# Entropy production seen through one junction

## Model and question

Two single-electron boxes lie in series between a source and a drain at temperature $T$. We assume a Markov model with three states: 0 (no excess electron), 1 (one in box 1) and 2 (one in box 2). Both addition energies equal the drain's chemical potential, and the source lies $Ak_BT$ higher, with $A>0$.

A jump releasing free energy $xk_BT$ has the assumed rate $w(x)=x/(1-e^{-x})$ times a junction strength. Thus $w(0)=1$, and local detailed balance, $w(x)/w(-x)=e^x$, holds. The source and drain junctions have strength 1, which sets the unit of time, and the junction between the boxes has strength $g$. Entropy is measured in units of $k_B$.

A detector records the jumps between the source and box 1: $+$ ($0\to1$, rate $a=w(A)$) and $-$ ($1\to0$, rate $b=w(-A)=a-A$). All other jumps are hidden.

**Question.** Start from the assumed values $A$ = 2 and $g$ = 1. How do the inferred and the true steady-state entropy production respond if (i) the bias is doubled, (ii) $g$ is quartered, (iii) box 2 leaks to the source, or (iv) a third lead on box 1 stalls the observed current?

## The bound

Let $\pi_I$ be the frequency of the observed transition $I$, and $\bar I$ its reverse. Let $\psi_{IJ}(t)$ be the probability density that the next observed transition is $J$, a time $t$ later.

Each observed transition fixes the state, so a trajectory splits into snippets $\gamma$ running from just after $I$ through $J$, with conditional weight $P_\gamma$. The reversed snippet starts after $\bar J$, ends with $\bar I$ and has weight $\bar P_\gamma$. The dwell-time factors cancel in the ratio:

$$\frac{P_\gamma}{\bar P_\gamma}=\frac{k_J}{k_{\bar I}}\prod_{\text{hidden jumps}}\frac{k}{\bar k},$$

where $k$ and $\bar k$ are the rates of a jump and of its reverse through the same junction. Over consecutive snippets the logarithms add up, apart from end terms, to $\sum\ln(k/\bar k)$ over all jumps, the entropy given to the leads. The entropy production rate is therefore

$$\sigma=\sum_{I,J}\pi_I\int_0^\infty dt\sum_\gamma P_\gamma\ln\frac{P_\gamma}{\bar P_\gamma}.$$

The log-sum inequality, applied at fixed $I$, $J$ and $t$, gives

$$\sigma\ge\hat\sigma=\sum_{I,J}\int_0^\infty dt\,\pi_I\psi_{IJ}(t)\ln\frac{\psi_{IJ}(t)}{\psi_{\bar J\bar I}(t)},$$

with equality if snippets sharing $I$, $J$ and $t$ have the same ratio. The pairs $+-$ and $-+$ are their own reverses and drop out:

$$\hat\sigma=\int_0^\infty dt\,(\pi_+\psi_{++}-\pi_-\psi_{--})\ln\frac{\psi_{++}}{\psi_{--}}.\tag{1}$$

Because those two pairs are equally frequent, the bracket integrates to the observed current $j=\pi_+-\pi_-$.

In the single ring $0\to1\to2\to0$, a $++$ snippet makes one net turn. Its ratio is the product of forward rates around the ring divided by that of backward rates, $a/b=e^A$. A mixed snippet makes no net turn and has ratio 1. Hence

$$\ln\frac{\psi_{++}(t)}{\psi_{--}(t)}=A\quad\text{at all }t,\qquad\hat\sigma=jA=\sigma.\tag{2}$$

## Predictions

Allow a hidden junction of strength $\lambda$ between box 2 and the source, with $\lambda=0$ except in (iii). The total rates for $0\to2$ and $2\to0$ are then $1+\lambda a$ and $1+\lambda b$. The stationary master equation gives the observed current and the drain current,

$$j=\frac{gA}{Z},\qquad j_d=\frac{yA}{Z},$$

$$y=g+\lambda(b+g),\qquad Z=a+2b+3g+(2a+b)y.$$

Each electron carried from source to drain produces entropy $A$, so $\sigma=Aj_d$.

**(i) Doubled bias.** The logarithm in (2) doubles. For $g=1$, $j=A/[3(1+A\coth(A/2))]$, so $j$ rises with $A$ while $j/A$ falls. Both $\hat\sigma$ and $\sigma$ grow by a factor between 2 and 4.

**(ii) Slower hidden junction.** The logarithm stays at $A$, since $g$ cancels around the ring. The inverse current is linear in $1/g$ with positive slope and intercept. Both rates are therefore multiplied by the same factor between 1/4 and 1.

**(iii) Hidden leak**, of assumed strength $\lambda$ = 1. The waiting times depend on the summed rates, so they are those of a ring with

$$A_{\rm eff}=A-\ln\frac{1+\lambda a}{1+\lambda b},\qquad 0<A_{\rm eff}<A.$$

Since $Z$ grows, both factors in $\hat\sigma=jA_{\rm eff}$ fall. But $y/Z$ grows, so $\sigma$ rises. The detected fraction $\hat\sigma/\sigma=(g/y)(A_{\rm eff}/A)$ lies below $1/(2+b)$, hence below one half.

**(iv) Stalled current.** A third lead, of assumed strength 1 and lying $Bk_BT$ above the drain, adds hidden rates $c=w(B)$ for $0\to1$ and $d=w(-B)$ for $1\to0$. For $g=1$ the stationary probabilities obey $p_2=(p_0+p_1)/2$. Stalling requires $p_1/p_0=e^A$, that is,

$$\frac{c+1/2}{d+1/2}=e^A,$$

which forces $B>A$. Then $\pi_+=\pi_-=2a/[3(1+e^A)]$. A current $\tanh(A/2)/3$ flows from the third lead to the drain, so $\sigma=B\tanh(A/2)/3$, an increase by more than the factor $B/A$.

With $j=0$, a constant logarithm contributes nothing to (1), so we expect $\hat\sigma$ to drop. It cannot reach zero. The integrand is now non-negative, and as $t\to0$ the direct hidden jump dominates, making the logarithm tend to $\ln(ad/bc)=A-B\ne0$.

## Calculation

For (iv), the stall condition gives $B$ = 3.77. We integrate (1) numerically with $\psi_{++}=a[e^{Lt}]_{01}$ and $\psi_{--}=b[e^{Lt}]_{10}$. Here $L$ generates the evolution between observed jumps, its columns labelling the initial states 0, 1, 2:

$$L=\begin{pmatrix}-(a+c+1)&d&1\\c&-(b+d+1)&1\\1&1&-2\end{pmatrix}.$$

The other rows follow from the closed forms above.

| Case | $\ln(\psi_{++}/\psi_{--})$ | $j$ | $\hat\sigma$ | $\sigma$ | $\hat\sigma$ relative to start |
|---|---|---|---|---|---|
| Start | 2 | 0.184 | 0.368 | 0.368 | 1 |
| (i) | 4 | 0.259 | 1.04 | 1.04 | 2.82 |
| (ii) | 2 | 0.102 | 0.203 | 0.203 | 0.552 |
| (iii) | 1.07 | 0.115 | 0.124 | 0.533 | 0.337 |
| (iv) | −1.77 as $t\to0$ | 0 | 0.00555 | 0.956 | 0.0151 |

Changes (i) and (ii) preserve the single ring, and the inferred rate follows the true one. Changes (iii) and (iv) add a driven hidden cycle, and the two rates move in opposite directions. The record then reveals 23.2% of the entropy production in (iii) and 0.58% in (iv), where the whole signal comes from the time dependence of $\psi_{++}/\psi_{--}$.

The leak strength $\lambda$ of case (iii) is varied in the plot, which shows the true and the inferred entropy production at fixed $A$ = 2 and $g$ = 1. At $\lambda=0$ the network is a single ring and both rates equal 0.368. As the leak opens, $\sigma$ rises while $\hat\sigma$ falls, so the record reveals an ever smaller share of a growing dissipation.

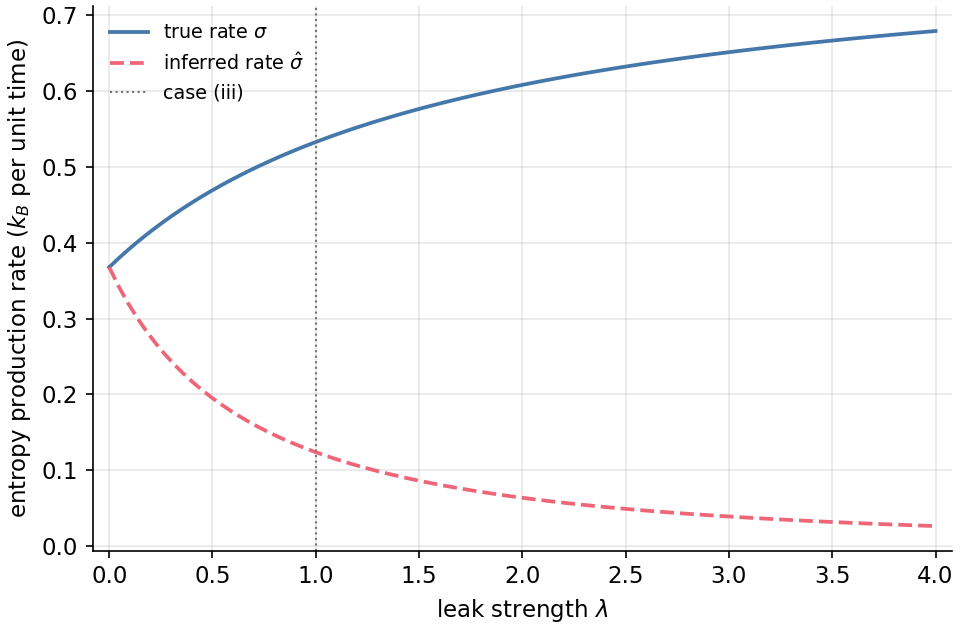

